**Conductivities of filler and base from two grease readings**

**Problem.** Two batches of a model zinc oxide thermal grease differ only in filler volume fraction f. These readings of the conductivity k, in W/(m K), are made for the exercise and rounded:

Batch 1: f₁ = 0.50, k₁ = 1.34
Batch 2: f₂ = 0.70, k₂ = 3.96

Standard errors, rounding included, are 1 % in each k and 0.002 in each f, all independent. Find the filler conductivity k_p and the base conductivity k_m.

**Premises.** The filler is isotropic spheres without interface resistance. Each newly added sphere sees the existing mixture as a uniform medium of conductivity k. The ordering is k_m < k₁ < k₂ < k_p.

**Comment 1: one sphere.** Let the far temperature be Gρ cos θ and the sphere radius R. Outside, T = G cos θ (ρ − bR³/ρ²); inside, T = (1 − b)Gρ cos θ. Flux continuity, k(1 + 2b) = k_p(1 − b), gives b = (k_p − k)/(k_p + 2k). A volume share dv of such spheres adds (k_p − k)(1 − b)G dv to the mean flux magnitude kG, to first order in dv. Hence

dk = 3k(k_p − k)/(k_p + 2k) dv.

**Comment 2: why dv is not df.** At fixed total volume, adding dv displaces mixture that already holds filler f dv. So df = (1 − f)dv, and

df/(1 − f) = g(k)dk, g(k) = 1/(3k) + 1/(k_p − k).

Integration from k = k_m at f = 0 gives

1 − f = [(k_p − k)/(k_p − k_m)] (k_m/k)^(1/3).

**Comment 3: eliminate the base.** Write u = 1 − f. Dividing the law for batch 1 by that for batch 2 removes k_m:

r = (u₁/u₂)(k₁/k₂)^(1/3) = (k_p − k₁)/(k_p − k₂),
k_p = k₂ + (k₂ − k₁)/(r − 1).

Here r = 1.161, so k_p = 20.2 W/(m K).

**Comment 4: recover the base.** With y = (k_m/k₁)^(1/3) and P = k_p/k₁, batch 1 requires

u₁(P − y³) = (P − 1)y.

The left side falls with y and the right side rises. They cross once, between y = 0 and y = 1. The root gives k_m = 0.200 W/(m K).

**Comment 5: carry the errors.** Differentiate ln u for each batch i and collect the data errors in eᵢ:

eᵢ = g(kᵢ)dkᵢ − dfᵢ/uᵢ = aᵢ dk_p + g(k_m)dk_m,
aᵢ = 1/(k_p − kᵢ) − 1/(k_p − k_m).

Solving the pair gives

dk_p = (e₂ − e₁)/(a₂ − a₁),
dk_m = (a₂e₁ − a₁e₂)/[g(k_m)(a₂ − a₁)].

With sᵢ² = [g(kᵢ)σ(kᵢ)]² + [σ(f)/uᵢ]², independence gives, to first order,

σ(k_p) = √(s₁² + s₂²)/(a₂ − a₁),
σ(k_m) = √(a₂²s₁² + a₁²s₂²)/[g(k_m)(a₂ − a₁)].

**Answer for the model grease.**
k_p = 20.2 ± 1.2 W/(m K)
k_m = 0.200 ± 0.005 W/(m K)

The relative errors are 6.1 % and 2.4 %.

**Comment 6: could the filler be a perfect conductor?** For k_p → ∞ the law becomes k = k_m/(1 − f)³, so ku³ would be the same for both batches. The data give ln(k₁u₁³/k₂u₂³) = 3 ln r = 0.449 ± 0.027. The departure from zero exceeds 10 standard errors, so within this model the readings require a finite k_p.

The plot below shows k against f for the solved pair k_p = 20.2 W/(m K) and k_m = 0.200 W/(m K), together with the perfect-conductor law drawn through batch 1. The finite-k_p curve passes through both readings, whereas the perfect-conductor curve rises too steeply and gives 6.20 W/(m K) at f₂, where the reading is 3.96 W/(m K).

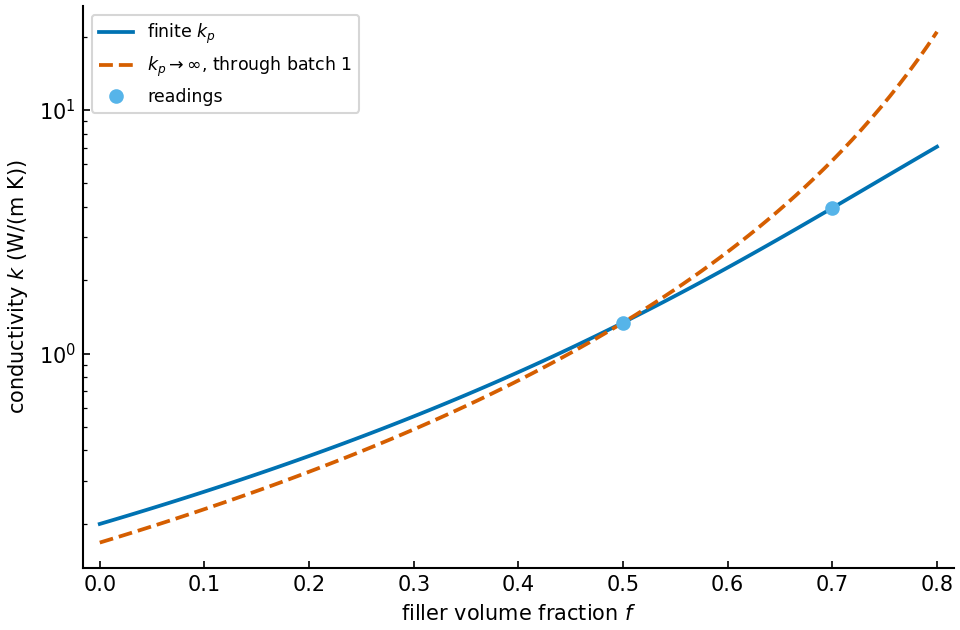

